# Linewidth error from impure polarised illumination

Two plane waves that cross in a resist form a periodic image whose contrast depends on their polarisation. If the polarisation is impure, the contrast changes, and with it, at a fixed threshold, the width of any printed space that is not exactly half the pitch. The problems below derive this width error and apply it to spaces wider than half the pitch.

**Conventions and premises**

- The plane of incidence is $xz$, with $z$ pointing into the resist. Lines and spaces run along $y$.
- TE light has its electric field along $y$. TM light has its electric field in the $xz$ plane.
- Two beams of equal amplitude travel at angles $+\theta$ and $-\theta$ to the $z$ axis, measured inside the resist, with $0<\theta<\pi/2$. The resist has a real refractive index $n$, and there is no reflected wave.
- At $x=0$ the $y$ components of the two beams are in phase, and so are their $x$ components.
- The image intensity $I$ is the time-averaged $|\mathbf E|^2$ in the resist, up to a constant factor.
- $q$ is the TE fraction of the period-averaged intensity in the resist. Pure TE light has $q=1$.
- The resist is positive: it dissolves where $I$ exceeds a threshold. A bright feature therefore prints as a space of width $w$, and the line beside it has width $p-w$, where $p$ is the pitch.

## Problem 1: From pitch to angle

**Find the angle $\theta$ that gives an image of pitch $p$ at vacuum wavelength $\lambda$.**

**Solution.** The beams have transverse wavenumbers $\pm(2\pi n/\lambda)\sin\theta$. Their phase difference at position $x$ is

$$
\Delta\phi(x)=\frac{4\pi n\sin\theta}{\lambda}\,x .
$$

One period of the image corresponds to a phase difference of $2\pi$, so

$$
n\sin\theta=\frac{\lambda}{2p},\qquad \Delta\phi(x)=\frac{2\pi x}{p}.
$$

By Snell's law, $n\sin\theta$ has the same value in every layer of a planar stack. It is therefore also the numerical aperture at which the two beams arrive.

## Problem 2: The TE and TM images

**Find the image for each pure polarisation.**

**Solution.** Let $\mathbf e_+$ and $\mathbf e_-$ be the real unit vectors of the two electric fields. For unit amplitudes,

$$
I=\left|\mathbf e_+e^{i\pi x/p}+\mathbf e_-e^{-i\pi x/p}\right|^2
=2\left[1+(\mathbf e_+\cdot\mathbf e_-)\cos\frac{2\pi x}{p}\right].
$$

The common factor for propagation along $z$ has modulus 1 and drops out.

For TE light both unit vectors point along $y$, so $\mathbf e_+\cdot\mathbf e_-=1$.

For TM light each field must be perpendicular to its propagation direction $(\pm\sin\theta,0,\cos\theta)$. With the $x$ components in phase,

$$
\mathbf e_\pm=(\cos\theta,\,0,\,\mp\sin\theta),\qquad
\mathbf e_+\cdot\mathbf e_-=\cos^2\theta-\sin^2\theta=\cos2\theta .
$$

The two images are

$$
I_{\rm TE}=2\left[1+\cos\frac{2\pi x}{p}\right],\qquad
I_{\rm TM}=2\left[1+\cos2\theta\,\cos\frac{2\pi x}{p}\right].
$$

Both have the same period average. The TM modulation is weaker because the $z$ components are in antiphase at $x=0$, where the $x$ components add. At $\theta=45^\circ$ the TM modulation vanishes, and at larger angles it changes sign.

## Problem 3: Contrast of the mixed image

**Find the contrast when a fraction $q$ of the mean intensity is TE.**

**Solution.** The TE field is perpendicular to the TM field at every point. The cross term in $|\mathbf E|^2$ is therefore zero, whatever the phase between the two polarisations, and the intensities add. Divided by the mean intensity $\bar I$, the image is

$$
\frac{I(x)}{\bar I}
=q\left[1+\cos\frac{2\pi x}{p}\right]
+(1-q)\left[1+\cos2\theta\cos\frac{2\pi x}{p}\right]
=1+C\cos\frac{2\pi x}{p}.
$$

The coefficient is

$$
C=q+(1-q)\cos2\theta=1-2(1-q)\sin^2\theta .
$$

For $C>0$ the maximum is $1+C$ and the minimum is $1-C$, so $C$ equals $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$. A negative $C$ means that bright and dark positions have exchanged places. The remaining problems take $C>0$.

Unpolarised light has $q=1/2$, which gives $C=\cos^2\theta$.

## Problem 4: Width of the printed space

**The resist threshold is $t$ times the mean intensity. Find the space width and the condition for separate lines and spaces.**

**Solution.** The bright feature is centred at $x=0$ and has its edges at $x=\pm w/2$. At an edge the intensity equals the threshold:

$$
1+C\cos\frac{\pi w}{p}=t
\quad\Longrightarrow\quad
w=\frac{p}{\pi}\arccos\frac{t-1}{C}.
$$

A solution with $0<w<p$ requires $|t-1|<C$. If $t<1-C$, the whole image lies above the threshold and no line remains.

A space wider than $p/2$ has $\cos(\pi w/p)<0$, and hence $t<1$. Its edges sit where the intensity is below the mean.

## Problem 5: Response to a small contrast change

**Keep $t$ and $p$ fixed and find the change of $w$ when $C$ changes by $dC$.**

**Solution.** Differentiate the edge condition:

$$
\cos\frac{\pi w}{p}\,dC-\frac{\pi C}{p}\sin\frac{\pi w}{p}\,dw=0 .
$$

Solving for $dw$ gives

$$
\boxed{\,dw=\frac{p}{\pi C}\cot\!\left(\frac{\pi w}{p}\right)dC\,}
$$

The sign follows from the cotangent. When contrast is lost, $dC<0$, and there are three cases:

| Space width | $\cot(\pi w/p)$ | Change of the space |
|---|---|---|
| $w<p/2$ | positive | narrows |
| $w=p/2$ | zero | none |
| $w>p/2$ | negative | widens |

At $w=p/2$ the threshold equals the mean intensity. The edge then lies where the cosine is zero, so it stays in place for every $C>0$.

At fixed angle, Problem 3 gives $dC=2\sin^2\theta\,dq$. With $\sin\theta=\lambda/(2np)$ from Problem 1, the response to polarisation purity is

$$
\frac{dw}{dq}=\frac{\lambda^2}{2\pi n^2pC}\cot\frac{\pi w}{p}.
$$

## Problem 6: Response to a finite contrast change

**The threshold is set so that contrast $C_0$ prints width $w_0$. Find the width at another contrast $C$, and decide whether the linear formula overstates or understates the error after a contrast loss.**

**Solution.** The calibration fixes $t-1=C_0\cos(\pi w_0/p)$. Inserting this in the result of Problem 4 gives

$$
w=\frac{p}{\pi}\arccos\!\left[\frac{C_0}{C}\cos\frac{\pi w_0}{p}\right].
$$

To judge the linear formula, set $u=\pi w/p$. Problem 5 gives $du/dC=\cot u/C$, and a second differentiation gives

$$
\frac{d^2u}{dC^2}=-\frac{\cot u}{C^2}\left(2+\cot^2u\right).
$$

For $w_0\neq p/2$ the second derivative has the opposite sign to the first. The slope therefore grows in magnitude as $C$ falls, and the linear formula evaluated at $C_0$ understates the error.

With $u_0=\pi w_0/p$ and $\Delta C=C-C_0$, the expansion to second order is

$$
\Delta w\approx\frac{p}{\pi}\cot u_0\left[\frac{\Delta C}{C_0}-\frac{2+\cot^2u_0}{2}\left(\frac{\Delta C}{C_0}\right)^2\right].
$$

## Problem 7: Trim-biased spaces at 193 nm

**Spaces of 55 nm are printed on a pitch of 80 nm at a wavelength of 193 nm. The lines are trimmed by setting the threshold so that the spaces exceed half the pitch. This threshold is set for pure TE light. The model resist has an assumed refractive index of 1.7.**

**(a) Find the space width when the TE fraction is 0.95. (b) Find the TE fraction that keeps the widening within 0.5 nm. (c) Decide whether unpolarised light leaves any lines.**

**Solution.**

*Angle.* The required numerical aperture is $\lambda/(2p)=$ 1.206. It exceeds 1, so the beams cannot propagate through a gap of index 1 above the resist. An immersion fluid whose index exceeds this aperture lets them propagate. In the resist, $\sin\theta=$ 0.7096 and $\theta=$ 45.2°. The TM coefficient $\cos2\theta$ is −0.0069, so the TM image is slightly reversed.

*Threshold.* Pure TE light has $C_0=1$. The calibration gives $t=1+\cos(\pi w_0/p)=$ 0.444, which is below the mean intensity.

**(a)** The impure light has the contrast

$$
C=1-2(1-q)\sin^2\theta ,
$$

which equals 0.9497. The contrast change is $\Delta C=$ −0.0503, and $\cot(\pi w_0/p)=$ −0.668. The width change follows at three levels:

| Calculation | Change of space width (nm) |
|---|---|
| Linear formula, Problem 5 | 0.857 |
| Second-order expansion, Problem 6 | 0.909 |
| Full arccosine, Problem 6 | 0.913 |

The space widens to 55.91 nm. Since the pitch is fixed, the line narrows by the same amount, from 25 nm to 24.1 nm. This is a loss of 3.7 % of the line width.

**(b)** Let $\delta$ be the permitted widening. The edge condition gives the lowest permitted contrast, and Problem 3 converts it to a TE fraction:

$$
C_{\min}=\frac{\cos(\pi w_0/p)}{\cos[\pi(w_0+\delta)/p]},\qquad
q_{\min}=1-\frac{1-C_{\min}}{2\sin^2\theta}.
$$

For $\delta=$ 0.5 nm these are $C_{\min}=$ 0.9716 and $q_{\min}=$ 0.9718. The TE fraction in part (a) is lower and misses this tolerance.

**(c)** Unpolarised light has $C=\cos^2\theta=$ 0.497. The darkest point of its image has relative intensity $1-C=$ 0.503, which exceeds the threshold of 0.444. The whole resist is then above threshold, and no lines remain.

In this model, polarisation impurity widens the trim-biased spaces and thins the lines between them. At the same pitch, spaces of 40 nm with the threshold at the mean intensity would keep their width for any TE fraction that leaves $C>0$.

The full arccosine curve for the 55 nm spaces climbs ever more steeply as the TE fraction $q$ falls, and at $q=$ 0.559 it reaches the pitch, below which no line remains and the width is drawn as the whole pitch. The linear formula increasingly understates this widening, while the 40 nm spaces keep their width. The space width is plotted for a pitch of 80 nm, a wavelength of 193 nm and a resist index of 1.7, with each threshold held at its setting for pure TE light.

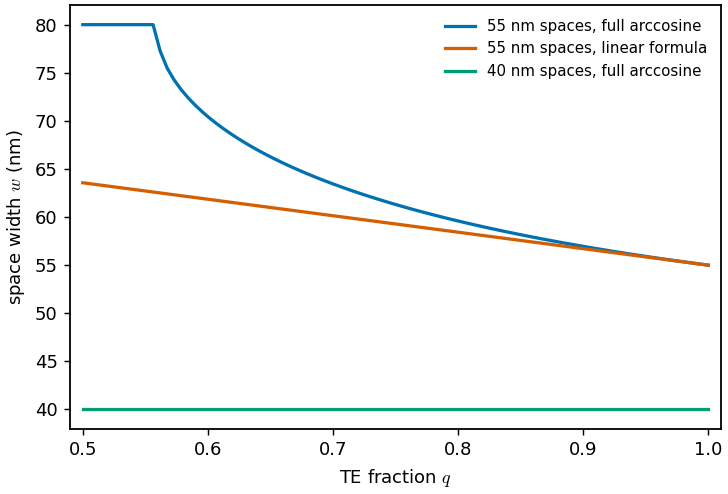

